# Notes: the NO fraction that survives a quench

Hot air from an arc carries NO, and a quench can leave part of it behind. I want the frozen fraction in closed form, then a number for an arc that treats SF₆ and is followed by a water spray.

**Conventions.** $y$ is the amount of NO per amount of dry gas, so added steam does not change $y$ by dilution. The gas cools at a constant rate $q=-dT/dt>0$ from $T_0$, where it starts in equilibrium. The model is

$$\frac{dy}{dt}=-\nu(T)\,[y-y_{eq}(T)],\qquad \nu=\nu_0e^{-E/RT},\qquad y_{eq}=Ce^{-H/RT},$$

with constant positive $\nu_0$, $C$, $E$, $H$. I write $x=E/RT$ and $\eta=H/E$. Subscripts 0 and 1 on $x$ refer to $T_0$ and to the freezing temperature $T_1$ defined below.

## Problem 1. Trade time for remaining exposure

**Task.** Express the final fraction $y_\infty$ as an integral over past equilibrium values.

**Solution.** I let the cooling continue towards $T=0$ and count the relaxation still to come:

$$s(T)=\frac1q\int_0^T\nu(T')\,dT'.$$

Then $ds/dt=-\nu$, and the rate law becomes

$$\frac{dy}{ds}=y-y_{eq},\qquad \frac{d}{ds}\left(e^{-s}y\right)=-e^{-s}y_{eq}.$$

Integration from $s=0$ (the cold end) to $s_0=s(T_0)$ gives

$$y_\infty=y_{eq}(T_0)\,e^{-s_0}+\int_0^{s_0}y_{eq}\,e^{-s}\,ds .$$

The weights $e^{-s_0}$ and $e^{-s}ds$ add up to 1. The frozen fraction is therefore a weighted average of equilibrium values along the cooling path.

As a check I take $y_{eq}=s$. The differential equation with $y(s_0)=s_0$ has the solution $y=s+1-e^{s-s_0}$, so $y_\infty=1-e^{-s_0}$. The integral formula gives $s_0e^{-s_0}+1-(1+s_0)e^{-s_0}$, which is the same.

## Problem 2. The exposure for an Arrhenius rate

**Task.** Find $s(T)$ and its leading form for $E\gg RT$.

**Solution.** With $u=E/RT'$, $dT'=-(E/R)\,du/u^2$, so

$$s=\Lambda\,G(x),\qquad \Lambda=\frac{\nu_0E}{Rq},\qquad G(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du .$$

One integration by parts gives

$$G(x)=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-u}}{u^3}\,du .$$

The last integral lies between 0 and $e^{-x}/x^3$. Hence

$$\left(1-\frac2x\right)\frac{e^{-x}}{x^2}<G(x)<\frac{e^{-x}}{x^2},$$

and for $x\to\infty$

$$s(T)\simeq\frac{\nu(T)\,RT^2}{Eq}.$$

The length $RT^2/E$ on the temperature axis is the interval over which $\nu$ changes by a factor $e$, to first order in the interval. Divided by $q$, it is the time the gas spends there.

## Problem 3. The freezing temperature

**Task.** Define $T_1$ by $\nu(T_1)RT_1^2/(Eq)=1$ and solve for it.

**Solution.** In terms of $x_1=E/RT_1$ the condition reads

$$x_1^2e^{x_1}=\Lambda .$$

The left side rises monotonically from 0 for $x_1>0$, so there is one positive root. Taking the square root and halving,

$$\frac{x_1}{2}e^{x_1/2}=\frac{\sqrt\Lambda}{2}\quad\Longrightarrow\quad x_1=2W\!\left(\frac{\sqrt\Lambda}{2}\right),\qquad T_1=\frac{E}{Rx_1},$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$.

By Problem 2 the full exposure at this temperature, $\sigma_1=s(T_1)$, satisfies $1-2/x_1<\sigma_1<1$.

## Problem 4. The Gamma factor

**Task.** Evaluate $y_\infty$ for $x_1\to\infty$ at fixed $\eta>0$ and fixed $T_0/T_1>1$.

**Solution.** Let $\delta=x_1-x$. Then $y_{eq}(T)=y_{eq}(T_1)e^{\eta\delta}$. At fixed $\delta$, Problem 2 and $\Lambda=x_1^2e^{x_1}$ give

$$s\simeq\left(\frac{x_1}{x_1-\delta}\right)^2e^{\delta}\to e^\delta .$$

So $\delta\to\ln s$ at fixed $s$, and the equilibrium fraction becomes a power law:

$$y_{eq}\to y_{eq}(T_1)\,s^{\eta}.$$

To take the limit under the integral I need a bound. Since $G<e^{-x}/x^2$,

$$\frac{d\ln s}{d\delta}=\frac{e^{-x}}{x^2G(x)}>1 .$$

For $\delta>0$ this means $e^\delta<s/\sigma_1$. For $x_1>4$ I have $\sigma_1>1/2$, and therefore $e^{\eta\delta}\le1+(2s)^\eta$ for either sign of $\delta$. This bound times $e^{-s}$ is integrable, so dominated convergence applies.

The same slope gives $s_0>\sigma_1e^{x_1-x_0}$, which grows without bound. The starting term, divided by $y_{eq}(T_1)$, is at most $[1+(2s_0)^\eta]e^{-s_0}$ and vanishes. What remains is

$$\frac{y_\infty}{y_{eq}(T_1)}\to\int_0^\infty s^\eta e^{-s}\,ds=\Gamma(1+\eta),$$

$$\boxed{\,y_\infty\simeq y_{eq}(T_1)\,\Gamma\!\left(1+\frac HE\right),\qquad \frac{\nu(T_1)RT_1^2}{Eq}=1\,}$$

The premises are linear relaxation, constant $q$, a start in equilibrium above $T_1$, and $E\gg RT_1$ at fixed $H/E$. Under them $H\gg RT_1$ as well.

For $0<\eta<1$ the factor is below 1, because $\Gamma(1)=\Gamma(2)=1$ and $\Gamma$ is strictly convex on the positive axis. Reading the equilibrium fraction at $T_1$ without the factor then overestimates the boxed result.

## Problem 5. Which way does the cooling rate act?

**Task.** Find the sensitivity of the boxed result to $q$, and the cooling rate that meets a target $y_*<C\,\Gamma(1+\eta)$.

**Solution.** From $x_1+2\ln x_1=\ln\Lambda$ and $\Lambda\propto1/q$,

$$\frac{dx_1}{d\ln q}=-\frac{1}{1+2/x_1}.$$

Since $\ln y_\infty=-\eta x_1+\text{const}$,

$$\frac{d\ln y_\infty}{d\ln q}=\frac{\eta}{1+2/x_1}>0 .$$

Faster cooling freezes in more NO. For a target $y_*$ no root search is needed. I first invert the equilibrium law and then read off the rate:

$$T_*=\frac{H}{R\ln[C\,\Gamma(1+\eta)/y_*]},\qquad q_*=\frac{\nu(T_*)RT_*^2}{E}.$$

## Problem 6. The first correction

**Task.** Find the term of order $1/x_1$ in $y_\infty/y_{eq}(T_1)$.

**Solution.** A second integration by parts gives $G=e^{-x}x^{-2}[1-2/x+O(x^{-2})]$. With $x=x_1-\delta$,

$$\ln s=\delta+\frac{2\delta}{x_1}-\frac{2}{x_1}+O(x_1^{-2}).$$

Inverted to the same order,

$$\delta=\ln s+\frac{2}{x_1}(1-\ln s)+O(x_1^{-2}).$$

I insert this into $e^{\eta\delta}$, expand, and integrate term by term. The logarithm contributes

$$\int_0^\infty s^\eta\ln s\,e^{-s}ds=\Gamma'(1+\eta)=\Gamma(1+\eta)\,\psi(1+\eta),$$

with $\psi$ the digamma function. Hence

$$\frac{y_\infty}{y_{eq}(T_1)}\simeq\Gamma(1+\eta)\left\{1+\frac{2\eta}{x_1}\left[1-\psi(1+\eta)\right]\right\}.$$

For $0<\eta\le1$ the correction is positive: $\psi$ increases on the positive axis, and $\psi(2)=1-\gamma_E<1$, where $\gamma_E$ is Euler's constant.

I test the coefficient at $\eta=1/4$ and an assumed $x_1=$ 300. Numerical integration with the full $G$ gives 0.606 for $x_1$ times the relative correction. The formula gives 0.614.

## Problem 7. Air arc for SF₆ with a water-spray quench

**Task.** The spray cools the arc gas from 3500 K to 400 K at 10⁶ K/s. Estimate the frozen NO fraction, then find the cooling rate for a target of 2 %.

**Solution.** I use a model gas with these assumed parameters:

- relaxation prefactor $\nu_0=$ 10¹¹ s⁻¹
- relaxation energy $E=$ 400 kJ/mol
- equilibrium prefactor $C=$ 1.9
- equilibrium energy $H=$ 90 kJ/mol

Fragments of SF₆ and the steam are taken to leave $\nu(T)$ and $y_{eq}(T)$ unchanged. The numbers below belong to this model.

**Freezing point.** The energy ratio is $\eta=$ 0.225. Problem 3 gives $x_1=$ 16.7 and $T_1=$ 2886 K, which lies between the two ends of the quench.

**Both ends.** At the start the exposure is $s_0=$ 24.0, so the starting term has the weight $e^{-s_0}=$ 3.7 × 10⁻¹¹. At the spray exit the remaining exposure is below 1.9 × 10⁻⁴⁷. Both $y$ and $y_{eq}$ lie between 0 and $y_{eq}(T_0)$, so further cooling at the same rate changes $y$ by less than $y_{eq}(T_0)$ times this exposure.

**Frozen fraction.**

| Step | NO per dry gas, % |
|---|---|
| $y_{eq}(T_1)$ | 4.47 |
| times $\Gamma(1+\eta)=$ 0.912 | 4.07 |
| with the first correction | 4.21 |
| numerical integral with the full $G$ | 4.19 |

The boxed formula thus gives 4.07 %, and its relative deviation from the numerical integral is 2.7 %.

**Meeting the target.** Problem 5 gives $T_*=$ 2426 K and

$$q_*=\frac{\nu(T_*)RT_*^2}{E},$$

which is 2.99 × 10⁴ K/s. The spray has to cool more slowly than in the first case. The passage from 3500 K to 400 K then takes 104 ms instead of 3.10 ms. At this rate the first correction raises the predicted fraction from 2 % to 2.06 %, so a target that includes it calls for a still lower cooling rate.

The plot below shows the estimates of the frozen fraction against the cooling rate, with $\nu_0=$ 10¹¹ s⁻¹, $E=$ 400 kJ/mol, $C=$ 1.9 and $H=$ 90 kJ/mol held fixed. All three curves rise with $q$, and the equilibrium fraction at $T_1$ without the Gamma factor lies highest. The boxed formula meets the target of 2 % at $q_*$, while the corrected curve meets it at a slightly lower rate.

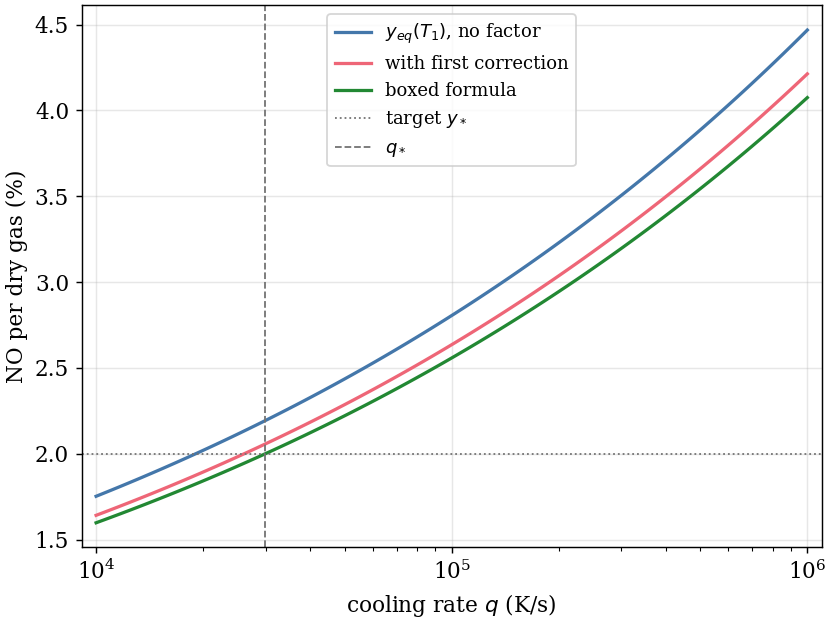

